# Long-range forces on nuclei: ion–atom attraction and dispersion

A nucleus feels the electrostatic force of the electrons and of the other nuclei. We derive the distortion of the electron density, and the force it exerts on the nucleus, for a neutral atom facing a point charge and for two hydrogen atoms.

## 1. Premises and conventions

1. We use atomic units: the Bohr radius $a_0$ for length, the hartree $E_h$ for energy, $E_h/a_0$ for force and the elementary charge for charge. The electron number density is $\rho$.
2. The nuclei are fixed point charges. The electrons obey the nonrelativistic Schrödinger equation with instantaneous Coulomb forces, and wavefunctions are real.
3. Atom A is neutral, with a nucleus of charge $Z$ at the origin. Its ground state has zero orbital angular momentum (an S state) and no degeneracy apart from spin.
4. The partner lies at distance $R$ on the positive $z$ axis. Forces are $z$ components, so a positive force on A is an attraction.
5. $R$ is large compared with the atoms. Overlap, electron exchange and charge transfer are left out, and the interaction $V$ is expanded in powers of $1/R$. The results are statements about the coefficients of that series.

Write $H=H_0+V$, where $H_0$ describes the separated partners, with ground state $\psi_0$ and energy $E_0$. Let $h=H_0-E_0$, and let $\langle\cdots\rangle_0$ denote an average over $\psi_0$. Both interactions below have $\langle V\rangle_0=0$. Rayleigh–Schrödinger perturbation theory, with corrections $\psi_1$ and $\psi_2$ orthogonal to $\psi_0$, then gives

$$h\psi_1=-V\psi_0,\qquad E_2=\langle\psi_0|V|\psi_1\rangle,\qquad h\psi_2=E_2\psi_0-V\psi_1. \tag{1}$$

For a quantity $O$ with $\langle O\rangle_0=0$, normalisation has no effect through second order. The first- and second-order averages are

$$\langle O\rangle^{(1)}=2\langle\psi_0|O|\psi_1\rangle,\qquad \langle O\rangle^{(2)}=2\langle\psi_0|O|\psi_2\rangle+\langle\psi_1|O|\psi_1\rangle. \tag{2}$$

## 2. The force on a nucleus

The Hellmann–Feynman theorem states that, in a normalised eigenstate, the derivative of the energy with respect to a parameter equals the average derivative of $H$. Taking the position of nucleus A as the parameter gives

$$F_A=\langle f\rangle+\langle f_{\rm ext}\rangle,\qquad f=Z\sum_i\frac{z_i}{r_i^3},\qquad \langle f\rangle=Z\int\rho\,\frac{\cos\theta}{r^2}\,d^3r. \tag{3}$$

Here $f$ is the pull of the atom's own electrons, $\rho$ is their density and $f_{\rm ext}$ is the Coulomb force of the partner on the nucleus. Expand $\rho$ in Legendre polynomials $P_l(\cos\theta)$. Since $\cos\theta=P_1$, orthogonality removes every component except $l=1$ from the integral. We call that component the **dipolar distortion**.

Now let $D=\sum_i\partial/\partial z_i$, which shifts all electrons of A together. It commutes with the kinetic energy and with the repulsion among these electrons, which depends on coordinate differences. Acting on the nuclear attraction $-Z/r_i$, it gives $[D,H_0]=f$.

In an eigenstate of energy $E$, $\langle[D,H]\rangle=(E-E)\langle D\rangle=0$. Therefore

$$\langle f\rangle=-\Big\langle\sum_i\frac{\partial V}{\partial z_i}\Big\rangle. \tag{4}$$

The electrons thus pass on to their nucleus the whole force that the partner exerts on them. The right side contains one explicit factor of $V$, so the force from the density of order $n$ is fixed by the wavefunction through order $n-1$.

## 3. A point charge and a neutral atom

Place a charge $q$ at distance $R$ and define $Q_l=\sum_i r_i^lP_l(\cos\theta_i)$, so that $Q_0=Z$. The Legendre expansion of the Coulomb potential gives

$$V=\frac{Zq}{R}-\sum_i\frac{q}{|R\hat{\mathbf z}-\mathbf r_i|}=-q\sum_{l\ge1}\frac{Q_l}{R^{l+1}}. \tag{5}$$

The $l=0$ term cancels because the atom is neutral, and spherical symmetry gives $\langle Q_l\rangle_0=0$ for $l\ge1$.

Define the polarisability as $\alpha=2\langle\psi_0|Q_1h^{-1}Q_1|\psi_0\rangle$, with the inverse taken on states orthogonal to $\psi_0$. Different values of $l$ do not mix under $h$, so (1) and (2) yield

$$\langle Q_1\rangle^{(1)}=\frac{\alpha q}{R^2},\qquad E_2=-\frac{\alpha q^2}{2R^4}+O(R^{-6}). \tag{6}$$

### Force on the ion

The coordinate of the ion is $R$. The Hellmann–Feynman theorem and (5) give

$$F_{\rm ion}=-\Big\langle\frac{\partial V}{\partial R}\Big\rangle=-\frac{2q\langle Q_1\rangle}{R^3}-\frac{3q\langle Q_2\rangle}{R^4}-\dots=-\frac{2\alpha q^2}{R^5}+O(R^{-7}). \tag{7}$$

The ion is pulled toward the atom by the field of the **first-order** induced dipole.

### Force on the atomic nucleus

The ion acts directly on the nucleus with $f_{\rm ext}=-Zq/R^2$. To find the electronic force, insert (5) in (4) and use $\partial(r^lP_l)/\partial z=l\,r^{l-1}P_{l-1}$:

$$\langle f\rangle=\frac{Zq}{R^2}+\frac{2q\langle Q_1\rangle}{R^3}+\frac{3q\langle Q_2\rangle}{R^4}+\dots \tag{8}$$

At first order in $q$, the averages on the right are ground-state averages and vanish. Hence $\langle f\rangle^{(1)}=Zq/R^2$, which cancels $f_{\rm ext}$. The first-order density screens the ion's field at the nucleus exactly and leaves no net force at any power of $1/R$.

At second order in $q$, inserting (6) in (8) gives

$$F_A=\langle f\rangle^{(2)}=\frac{2\alpha q^2}{R^5}+O(R^{-7}). \tag{9}$$

This balances (7), but it comes from the **second-order** density. That density begins with the square of the $Q_1$ term of (5), of order $R^{-4}$, which is even under inversion and exerts no force. The dipolar distortion is the next contribution, the product of the $Q_1$ and $Q_2$ terms, of order $R^{-2}R^{-3}$. It is produced jointly by the ion's field and its field gradient.

## 4. The distortion written out for hydrogen

For hydrogen, $\psi_0=e^{-r}/\sqrt\pi$ and $E_0=-\tfrac12$. The radial moments are

$$m_n=\langle r^n\rangle_0=\frac{(n+2)!}{2^{n+1}},$$

and differentiation gives the rule

$$h\,(r^nP_l\psi_0)=\Big[n\,r^{n-1}-\tfrac12\big(n(n+1)-l(l+1)\big)r^{n-2}\Big]P_l\psi_0. \tag{10}$$

By this rule, the function $g_l=r^l/l+r^{l+1}/(l+1)$ satisfies $h(g_lP_l\psi_0)=r^lP_l\psi_0$. The first-order wavefunction is therefore

$$\psi_1=\Big(\frac{q}{R^2}\,g_1P_1+\frac{q}{R^3}\,g_2P_2+\dots\Big)\psi_0.$$

The angular average of $P_1^2$ is $\tfrac13$, so

$$\alpha=\tfrac23\big(m_2+\tfrac12m_3\big)=\tfrac92,\qquad \langle f\rangle^{(1)}=\frac{2q}{3R^2}\big(m_{-1}+\tfrac12m_0\big)=\frac{q}{R^2}.$$

The second equation confirms the screening.

The $R^{-5}$ part of the source $-V\psi_1$ in (1) is $(q^2/R^5)(rg_2+r^2g_1)P_1P_2\psi_0$. Since $P_1P_2=\tfrac25P_1+\tfrac35P_3$, its dipolar part has the radial factor $\tfrac35r^3+\tfrac13r^4$. Write the corresponding part of $\psi_2$ as $(q^2/R^5)\,wP_1\psi_0$. Matching powers with (10), from the highest downward, gives

$$w=\tfrac1{15}r^5+\tfrac{23}{60}r^4+\tfrac{23}{20}r^3+\tfrac{23}{8}r^2+\tfrac{23}{4}r.$$

The dipolar part of the second-order density $2\psi_0\psi_2+\psi_1^2$ is then

$$\delta\rho=\frac{q^2}{R^5}\Big(2w+\tfrac45g_1g_2\Big)\psi_0^2\cos\theta.$$

The moments give $\langle w/r^2\rangle_0=12$ and $\langle g_1g_2/r^2\rangle_0=\tfrac{15}{4}$. Inserting $\delta\rho$ in (3),

$$F_A=(8+1)\frac{q^2}{R^5}=\frac{2\alpha q^2}{R^5},$$

in agreement with (9). Eight ninths of the force come from $\psi_2$ and one ninth from $\psi_1^2$.

Compared with the $\psi_1^2$ part of $\delta\rho$, the $2\psi_0\psi_2$ part pulls harder on the nucleus and does so from closer in. The figure shows the force that each spherical shell exerts per unit radius, $dF_A/dr=\tfrac43(q^2/R^5)\big(2w+\tfrac45g_1g_2\big)e^{-2r}$, together with these two parts, whose areas are 1 and 8 in units of $q^2/R^5$. Of the total force, 70% comes from the distortion within 2 Bohr radii of the nucleus.

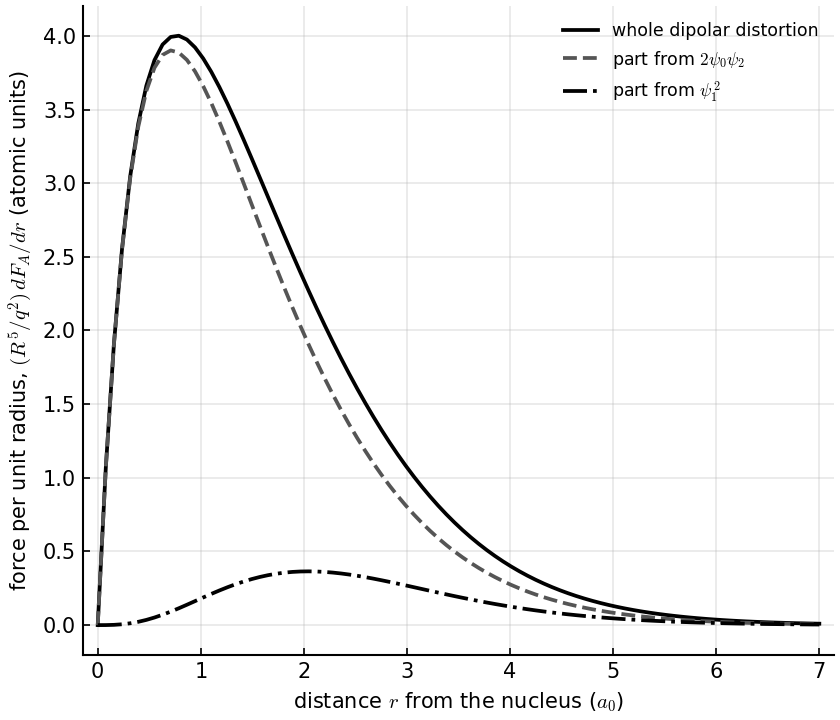

## 5. Two hydrogen atoms

### Interaction and energy

Let the partner be a hydrogen atom B. Measure $\mathbf r_1$ from nucleus A and $\mathbf r_2$ from nucleus B, and take $\psi_0$ as the product of the two ground states. The interaction is

$$V=\frac1R-\frac1{|R\hat{\mathbf z}-\mathbf r_1|}-\frac1{|R\hat{\mathbf z}+\mathbf r_2|}+\frac1{|R\hat{\mathbf z}+\mathbf r_2-\mathbf r_1|}. \tag{11}$$

In the expansion, all terms that lack either electron's coordinates cancel, leaving

$$V=\frac{W_{11}}{R^3}+\frac{W_{21}+W_{12}}{R^4}+\dots,$$

$$W_{11}=x_1x_2+y_1y_2-2z_1z_2,\qquad W_{21}=3z_1(x_1x_2+y_1y_2)-\tfrac32z_2(3z_1^2-r_1^2).$$

$W_{12}$ is $-W_{21}$ with the electron labels exchanged. A general term $W_{ll'}$ carries angular momentum $l\ge1$ on A and $l'\ge1$ on B. Its parities under inversion of $\mathbf r_1$ and of $\mathbf r_2$ are $(-1)^l$ and $(-1)^{l'}$.

Because $h$ conserves each atom's angular momentum, we can define radial functions $G_l(r_1,r_2)$ by

$$h\,(G_lW_{l1}\psi_0)=W_{l1}\psi_0,\qquad l=1,2. \tag{12}$$

By (1), $\psi_1$ contains the terms $-G_1W_{11}\psi_0/R^3$ and $-G_2W_{21}\psi_0/R^4$. The angular average of $W_{11}^2$ is $\tfrac23r_1^2r_2^2$, which gives the dispersion energy

$$E_2=-\frac{C_6}{R^6}+O(R^{-8}),\qquad C_6=\tfrac23\langle r_1^2r_2^2\,G_1\rangle_0. \tag{13}$$

### Which density carries the force

The direct force $f_{\rm ext}$ on nucleus A is the $R$ derivative of the first and third terms of (11). The $R$ derivative of the other two terms is $-\partial V/\partial z_1$. Equations (3) and (4) therefore combine to give $F_A=\langle\partial V/\partial R\rangle$. By (2), the leading term is

$$F_A=2\Big(-\frac3{R^4}\Big)\Big(-\frac{C_6}{R^3}\Big)=\frac{6C_6}{R^7}. \tag{14}$$

To locate this force, examine the density of A, obtained by integrating over $\mathbf r_2$.

- **First order.** Every term of $\psi_1$ has $l'\ge1$, so $\psi_0\psi_1$ integrates to zero. Neither atom's density changes at this order.
- **Second order, $R^{-6}$.** This term contains $W_{11}$ twice. It is even in $\mathbf r_1$ and exerts no force on the nucleus.
- **Second order, $R^{-7}$.** The product of $W_{11}$ and $W_{12}$ is odd in $\mathbf r_2$ and integrates to zero. The product of $W_{11}$ and $W_{21}$ is even in $\mathbf r_2$ and odd in $\mathbf r_1$, so it can supply a dipolar distortion.
- **Third order.** Three factors of $V$ contribute at $R^{-9}$ or beyond.

The same argument shows that the multipole moments of the neutral atom B are $O(R^{-6})$. Their fields at A fall at least as fast as $R^{-3}$, so $\langle f_{\rm ext}\rangle=O(R^{-9})$. The whole of (14) must therefore come from $\langle f\rangle$. This is Feynman's result: **each nucleus is pulled toward the other atom by an $R^{-7}$ dipolar distortion of its own electron cloud.**

### Direct evaluation of the distortion

We can integrate over this distortion without solving for $\psi_2$. Take $O=o(r_1)\cos\theta_1$, and find $p(r_1)$ such that $h(p\cos\theta_1\,\psi_0)=O\psi_0$. Since $h$ is Hermitian, (1) gives

$$\langle\psi_0|O|\psi_2\rangle=-\langle\psi_0|\,p\cos\theta_1\,V|\psi_1\rangle,$$

where the $E_2$ term has dropped out by parity. The $R^{-7}$ part of (2) becomes

$$\langle O\rangle=\frac2{R^7}\Big\langle\cos\theta_1\,W_{11}W_{21}\big[p\,(G_1+G_2)+o\,G_1G_2\big]\Big\rangle_0.$$

Averaging $W_{11}W_{21}$ over the direction of $\mathbf r_2$ gives $2r_2^2z_1^3$. Multiplying by $\cos\theta_1$ and averaging over the direction of $\mathbf r_1$ then gives $\tfrac25r_1^3r_2^2$.

For the force, $o=r_1^{-2}$, and (10) with $n=0$, $l=1$ shows that $p=1$. Thus

$$F_A=\frac K{R^7},\qquad K=\tfrac45\Big\langle r_1^3r_2^2\Big[G_1+G_2+\frac{G_1G_2}{r_1^2}\Big]\Big\rangle_0. \tag{15}$$

For the displacement of the electron's centre of charge, $o=r_1$ and $p=g_1(r_1)$. Thus

$$\langle z_1\rangle=\frac{d_7}{R^7},\qquad d_7=\tfrac45\Big\langle r_1^3r_2^2\big[g_1(G_1+G_2)+r_1G_1G_2\big]\Big\rangle_0. \tag{16}$$

Comparison of (14) with (15) requires $K=6C_6$.

## 6. Numerical illustration: H + H

Take two ground-state atoms of a hydrogen process plasma as an isolated pair. To solve (12), expand

$$G_l=\sum_{i,j=0}^{N-1}c^{(l)}_{ij}\,r_1^ir_2^j,$$

multiply the equation by each function $r_1^ir_2^jW_{l1}\psi_0$ and integrate. The angular factor is common to both sides and cancels. Rule (10) and the recurrence $m_n=\tfrac12(n+2)m_{n-1}$ give $N^2$ linear equations,

$$\big(T^{(l)}\otimes S^{(1)}+S^{(l)}\otimes T^{(1)}\big)\,c^{(l)}=s^{(l)}\otimes s^{(1)},$$

where $\otimes$ is the Kronecker product and

$$T^{(l)}_{ij}=\tfrac12\big[(i+l)(j+l)+l(l+1)\big]m_{i+j+2l-2},\qquad S^{(l)}_{ij}=m_{i+j+2l},\qquad s^{(l)}_i=m_{i+2l}.$$

With these coefficients, (13), (15) and (16) reduce to sums of products of moments.

| $N$ | $C_6$ | $6C_6$, from the energy | $K$, from the density |
|---|---|---|---|
| 2 | 6.4821 | 38.893 | 39.077 |
| 3 | 6.4984 | 38.991 | 39.001 |
| 4 | 6.4990 | 38.994 | 38.995 |

The last two columns approach each other as $N$ goes from 2 to 4, and both give an attraction of 39$/R^7$ in atomic units.

At $N=4$, the terms $G_1+G_2$ in (15), which stem from $\psi_2$, contribute 36.28 to $K$. The product term, which stems from $\psi_1^2$, contributes 2.71. A wavefunction cut off after $\psi_1$ therefore determines $C_6$ but, inserted in (3), yields just 7.0% of the force.

Equation (16) gives $d_7$ = 395. The positive sign means that the electron cloud of A shifts toward B, and by symmetry that of B shifts toward A.

At a separation of 1 nm, or 18.9 Bohr radii, the leading terms give an energy lowering of 3.88 × 10⁻⁶ eV. Each electron's centre of charge moves inward by 2.43 × 10⁻¹⁷ m, and each distorted cloud pulls its own nucleus toward the other atom with a force of 3.73 × 10⁻¹⁵ N.